\section*{The diffusion problem and its conventions}

I consider the deposition of copper from dissolved Cu$^{2+}$ on a planar copper film,
\begin{equation}
\mathrm{Cu^{2+}} + 2e^- \to \mathrm{Cu}, \qquad n = 2 .
\end{equation}
The film covers the whole floor of a model cell with straight insulating walls. I measure $x$ from the film into the electrolyte and write $C(x,t)$ for the concentration of Cu$^{2+}$. Before $t=0$ no current flows and the concentration is $C^*$ everywhere. At $t=0$ I step the potential so far in the cathodic direction that the concentration at the film drops to zero and stays there.

These are my premises:
\begin{itemize}
\item Cu$^{2+}$ moves by diffusion, with a constant coefficient $D$; migration and convection are absent.
\item The electrolyte fills the half-space $x>0$ between the walls, and the film surface stays at $x=0$ while copper is deposited.
\item The current $i$ is the faradaic current of the reaction above; charging of the double layer is not part of it.
\end{itemize}

The starting state and the surface condition do not vary along the film, and no ions cross the walls. A concentration that depends on $x$ and $t$ alone therefore meets every condition of the three-dimensional problem, and Fick's second law becomes
\begin{equation}
\frac{\partial C}{\partial t} = D\,\frac{\partial^2 C}{\partial x^2}, \qquad x>0,\ t>0,
\label{fick}
\end{equation}
with
\begin{equation}
C(x,0)=C^*, \qquad C(0,t)=0, \qquad C(x\to\infty,t)=C^* .
\label{data}
\end{equation}

I count the flux $J$ as positive when ions move toward the film, and I count cathodic current as positive. For a film of area $A$,
\begin{equation}
J(t) = D\left.\frac{\partial C}{\partial x}\right|_{x=0}, \qquad i(t) = nFA\,J(t).
\label{current}
\end{equation}
The Nernst layer thickness $\delta$ is the thickness of a layer with a linear profile, from zero to $C^*$, that carries the same flux:
\begin{equation}
J = \frac{D\,C^*}{\delta}.
\label{delta}
\end{equation}

The result that I derive twice is
\begin{equation}
C = C^*\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right), \qquad
i = nFAC^*\sqrt{\frac{D}{\pi t}}, \qquad
\delta = \sqrt{\pi D t}.
\label{result}
\end{equation}
Here $\mathrm{erf}(y) = (2/\sqrt{\pi})\int_0^y e^{-z^2}dz$ and $\mathrm{erfc}=1-\mathrm{erf}$.

\section*{First derivation: Laplace transform}

\textbf{Transforming the equation.} I work with the deficit $u = C^*-C$, because it starts from zero. It obeys
\begin{equation}
\frac{\partial u}{\partial t} = D\,\frac{\partial^2 u}{\partial x^2}, \quad u(x,0)=0, \quad u(0,t)=C^*, \quad u(x\to\infty,t)=0 .
\end{equation}
For $s>0$ I define $\hat u(x,s)=\int_0^\infty e^{-st}u(x,t)\,dt$. Integration by parts turns the time derivative into $s\hat u - u(x,0) = s\hat u$, so that
\begin{equation}
s\,\hat u = D\,\frac{d^2\hat u}{dx^2}.
\end{equation}
The solutions are $e^{+qx}$ and $e^{-qx}$ with $q=\sqrt{s/D}$. The growing one is excluded by the condition at large $x$. At the film the constant $C^*$ has the transform $C^*/s$. Hence
\begin{equation}
\hat u(x,s) = \frac{C^*}{s}\,e^{-x\sqrt{s/D}} .
\label{uhat}
\end{equation}

\textbf{Current.} I can find the current before I know the profile. Since $\partial C/\partial x=-\partial u/\partial x$, the transform of the flux is
\begin{equation}
\hat J(s) = -D\left.\frac{d\hat u}{dx}\right|_{x=0} = C^*\sqrt{\frac{D}{s}} .
\label{jhat}
\end{equation}
To invert it I need a function whose transform is proportional to $s^{-1/2}$. With $t=w^2$,
\begin{equation}
\int_0^\infty \frac{e^{-st}}{\sqrt t}\,dt = 2\int_0^\infty e^{-sw^2}dw = \sqrt{\frac{\pi}{s}} .
\end{equation}
So $s^{-1/2}$ belongs to $1/\sqrt{\pi t}$, and
\begin{equation}
J(t) = C^*\sqrt{\frac{D}{\pi t}} .
\label{flux}
\end{equation}
Multiplying by $nFA$ gives the Cottrell equation in \eqref{result}. Comparing \eqref{flux} with \eqref{delta} gives $\delta=\sqrt{\pi Dt}$.

\textbf{Profile.} For the profile I must invert $e^{-a\sqrt s}/s$ with $a=x/\sqrt D$. I try $f(t)=\mathrm{erfc}\bigl(a/(2\sqrt t)\bigr)$, which tends to zero as $t\to0$ for $a>0$. Its derivative is
\begin{equation}
f'(t) = \frac{a}{2\sqrt\pi}\,t^{-3/2}\,e^{-a^2/(4t)} .
\end{equation}
In the transform of $f'$ I substitute $v=a/(2\sqrt t)$. Then $t^{-3/2}dt=-(4/a)\,dv$ and $st=b^2/v^2$ with $b=a\sqrt s/2$, which gives
\begin{equation}
\int_0^\infty e^{-st}f'(t)\,dt = \frac{2}{\sqrt\pi}\,I(b), \qquad I(b)=\int_0^\infty e^{-v^2-b^2/v^2}\,dv .
\end{equation}
I evaluate $I(b)$ from a differential equation. Differentiating with respect to $b$ and then substituting $w=b/v$,
\begin{equation}
\frac{dI}{db} = -2\int_0^\infty \frac{b}{v^2}\,e^{-v^2-b^2/v^2}\,dv = -2\int_0^\infty e^{-w^2-b^2/w^2}\,dw = -2I .
\end{equation}
Since $I(0)=\sqrt\pi/2$, I have $I(b)=(\sqrt\pi/2)\,e^{-2b}$. The transform of $f'$ is therefore $e^{-2b}=e^{-a\sqrt s}$. It also equals $s\hat f$, because $f$ starts from zero, and so
\begin{equation}
\hat f(s) = \frac{e^{-a\sqrt s}}{s} .
\end{equation}
Two continuous functions with the same Laplace transform coincide (Lerch's theorem). Comparison with \eqref{uhat} gives $u=C^*\,\mathrm{erfc}\bigl(x/(2\sqrt{Dt})\bigr)$, and $C=C^*-u$ is the profile in \eqref{result}.

\section*{Second derivation: scaling and a mass balance}

Now I start again from \eqref{fick} and \eqref{data} and use no transform.

\textbf{Reduction to one variable.} Let $C(x,t)$ be the bounded solution, and for any number $\lambda>0$ form
\begin{equation}
C_\lambda(x,t) = C(\lambda x,\lambda^2 t) .
\end{equation}
The time derivative gains a factor $\lambda^2$, and so does the second space derivative, so $C_\lambda$ also satisfies \eqref{fick}. It also satisfies \eqref{data}, because stretching the axes does not change a constant starting value, a constant surface value or a constant far value. The bounded solution of this problem is unique, hence $C_\lambda=C$. I pick a fixed time $t_0$ and set $\lambda=\sqrt{t_0/t}$:
\begin{equation}
C(x,t) = C\!\left(x\sqrt{t_0/t},\,t_0\right) .
\end{equation}
The right-hand side depends on $x$ and $t$ through $x/\sqrt t$ alone. I can therefore write
\begin{equation}
C(x,t) = C^*\,g(\eta), \qquad \eta=\frac{x}{2\sqrt{Dt}} .
\label{ansatz}
\end{equation}

\textbf{The ordinary differential equation.} From $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$,
\begin{equation}
\frac{\partial C}{\partial t} = -C^*\,\frac{\eta}{2t}\,g', \qquad D\,\frac{\partial^2C}{\partial x^2} = \frac{C^*}{4t}\,g'' .
\end{equation}
Equating the two and multiplying by $4t/C^*$ leaves
\begin{equation}
g''+2\eta\,g' = 0, \qquad g(0)=0, \qquad g(\infty)=1 .
\label{ode}
\end{equation}
The two limits of $g$ carry all three conditions in \eqref{data}, since $\eta\to\infty$ both for $t\to0$ at fixed $x>0$ and for $x\to\infty$ at fixed $t$.

This is a first-order equation for $g'$, with solution $g'=Ke^{-\eta^2}$. Integrating from zero to infinity gives $1=K\sqrt\pi/2$, so $K=2/\sqrt\pi$ and
\begin{equation}
g(\eta) = \frac{2}{\sqrt\pi}\int_0^\eta e^{-z^2}dz = \mathrm{erf}(\eta) .
\end{equation}
That is the profile in \eqref{result}.

\textbf{Current from the missing ions.} I find the current by counting the ions that have left the electrolyte. Per unit area this amount is
\begin{equation}
M(t) = \int_0^\infty (C^*-C)\,dx = 2C^*\sqrt{Dt}\int_0^\infty \mathrm{erfc}(\eta)\,d\eta .
\end{equation}
Integration by parts gives
\begin{equation}
\int_0^\infty \mathrm{erfc}(\eta)\,d\eta = \Bigl[\eta\,\mathrm{erfc}(\eta)\Bigr]_0^\infty + \frac{2}{\sqrt\pi}\int_0^\infty \eta\,e^{-\eta^2}d\eta = \frac{1}{\sqrt\pi},
\end{equation}
because the bracket vanishes at both ends. Thus
\begin{equation}
M(t) = 2C^*\sqrt{\frac{Dt}{\pi}} .
\label{missing}
\end{equation}
Integrating \eqref{fick} over $x$ shows that $dM/dt$ equals the flux into the film, since the slope of the profile vanishes at large $x$. Therefore
\begin{equation}
J = \frac{dM}{dt} = C^*\sqrt{\frac{D}{\pi t}},
\end{equation}
which agrees with \eqref{flux}. The Cottrell equation and $\delta=\sqrt{\pi Dt}$ follow as before from \eqref{current} and \eqref{delta}.

The mass balance also yields the charge passed since the step:
\begin{equation}
Q(t) = nFA\,M(t) = 2nFAC^*\sqrt{\frac{Dt}{\pi}} = 2\,t\,i(t) .
\label{charge}
\end{equation}
The current diverges as $t\to0$, yet the charge tends to zero.

\section*{Numbers for the model cell}

I take a film area of 1 cm$^2$, a Cu$^{2+}$ concentration of 10 mol/m$^3$ and an assumed diffusion coefficient of 5 × 10⁻¹⁰ m$^2$/s. Equation \eqref{result} then gives:

\begin{center}
\begin{tabular}{ccc}
$t$ (s) & $i$ (mA) & $\delta$ ($\mu$m)\\
\hline
0.1 & 7.70 & 12.5\\
1 & 2.43 & 39.6\\
10 & 0.770 & 125
\end{tabular}
\end{center}

By \eqref{charge}, the charge passed by the last of these times is 15.4 mC.

The thickness $\delta$ does not mark the end of the depleted region. At $x=\delta$ the argument of the error function is $\sqrt\pi/2$, and the concentration there is 0.790 of $C^*$. A linear profile of thickness $\delta$ would be short of $C^*\delta/2$ ions per unit area. By \eqref{missing} the actual deficit is larger by the factor $4/\pi$, or 1.27. The linear profile thus gives the right flux at each instant but too small a deficit of ions.

The actual concentration profile is plotted against the linear profile of thickness $\delta$, both at 10 s after the step and with $D$ fixed at 5 × 10⁻¹⁰ m$^2$/s. The two leave the film with the same slope, but the actual profile then bends below the linear one and approaches $C^*$ only well beyond $\delta$. The area between the curves is the part of the deficit that the linear profile misses.

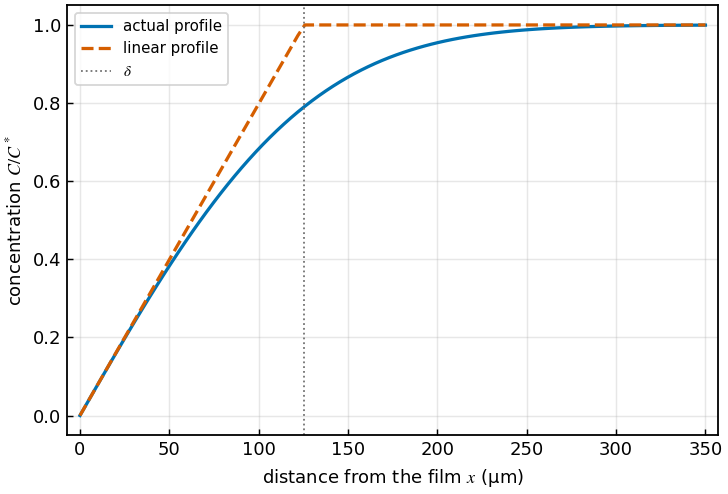

I can also check the zero surface concentration. Suppose that the film is in Nernst equilibrium with the ions next to it, that their activity is proportional to concentration, and that the activity of the metal is fixed. A cathodic step of size $\Delta E$ across the interface, made from equilibrium with the bulk, then sets the surface concentration
\begin{equation}
C_s = C^*\,e^{-nF\Delta E/(RT)} .
\end{equation}
The surface deficit is now $C^*-C_s$ in place of $C^*$. Because the problem for $u$ is linear, the current is multiplied by $1-C_s/C^*$. For a step of 0.2 V at 298 K, the ratio $C_s/C^*$ is 1.72 × 10⁻⁷.

\section*{What each route assumes}

Both routes rest on the premises listed at the start. Beyond these they lean on different properties of the problem, and I can see the difference by changing one premise at a time.

\textbf{The Laplace route needs linearity.} It also needs coefficients that do not depend on time, a deficit whose transform exists, and permission to exchange the $x$-derivatives with the time integral. It does not need a constant surface concentration or an unbounded electrolyte.

To see the first freedom, I let the surface deficit grow as $u(0,t)=rt$ with a constant rate $r$, for times at which $rt\le C^*$. Its transform is $r/s^2$, and the step that led to \eqref{jhat} now gives
\begin{equation}
\hat J = r\sqrt D\,s^{-3/2}, \qquad J(t) = 2r\sqrt{\frac{Dt}{\pi}} .
\label{ramp}
\end{equation}
The flux rises with time instead of falling.

To see the second freedom, I hold the concentration at $C^*$ at a finite height $x=L$. The transform that vanishes there is
\begin{equation}
\hat u = \frac{C^*}{s}\,\frac{\sinh[q(L-x)]}{\sinh(qL)}, \qquad \hat J = C^*\sqrt{\frac Ds}\,\coth(qL) .
\end{equation}
The partial-fraction series $\coth z/z = 1/z^2+2\sum_{k\ge1}1/(z^2+k^2\pi^2)$ with $z=qL$ lets me invert term by term:
\begin{equation}
J_L(t) = \frac{C^*D}{L}\left[1+2\sum_{k=1}^{\infty}e^{-k^2\pi^2Dt/L^2}\right] .
\label{layer}
\end{equation}
At long times this settles at the steady value $C^*D/L$, while the Cottrell flux keeps falling. For the model cell with $L$ equal to 0.5 mm, the ratio of \eqref{layer} to the Cottrell flux is 1.000 at 10 s and 2.51 at 1000 s.

\textbf{The scaling route needs data without a length or a time of their own.} The starting value, the surface value and the far value must each be constant, and the electrolyte must extend without limit. The ramp in \eqref{ramp} breaks this condition through the time $C^*/r$, and the finite layer breaks it through the length $L$. In neither case does the one-variable form \eqref{ansatz} satisfy the boundary conditions. The route also uses the uniqueness of the bounded solution.

What the reduction to one variable does not need is linearity. I let the diffusion coefficient depend on concentration, $D=D_0\,d(C/C^*)$ with $d>0$, and set $\eta=x/(2\sqrt{D_0t})$. The same steps turn Fick's law into
\begin{equation}
\frac{d}{d\eta}\!\left[d(g)\,\frac{dg}{d\eta}\right]+2\eta\,\frac{dg}{d\eta} = 0 .
\end{equation}
If this equation has a solution with $g(0)=0$, $g(\infty)=1$ and a finite slope at the film, the current is
\begin{equation}
i = \frac{nFAC^*}{2}\,d(0)\,g'(0)\,\sqrt{\frac{D_0}{t}} .
\end{equation}
The current still falls as $t^{-1/2}$. The error function and the factor $1/\sqrt\pi$ belong to constant $D$, for which $d=1$ and $g'(0)=2/\sqrt\pi$.

A straight line of $i$ against $t^{-1/2}$ through the origin therefore does not by itself establish that $D$ is constant. Reading $D$ from its slope with the Cottrell equation requires that premise as well.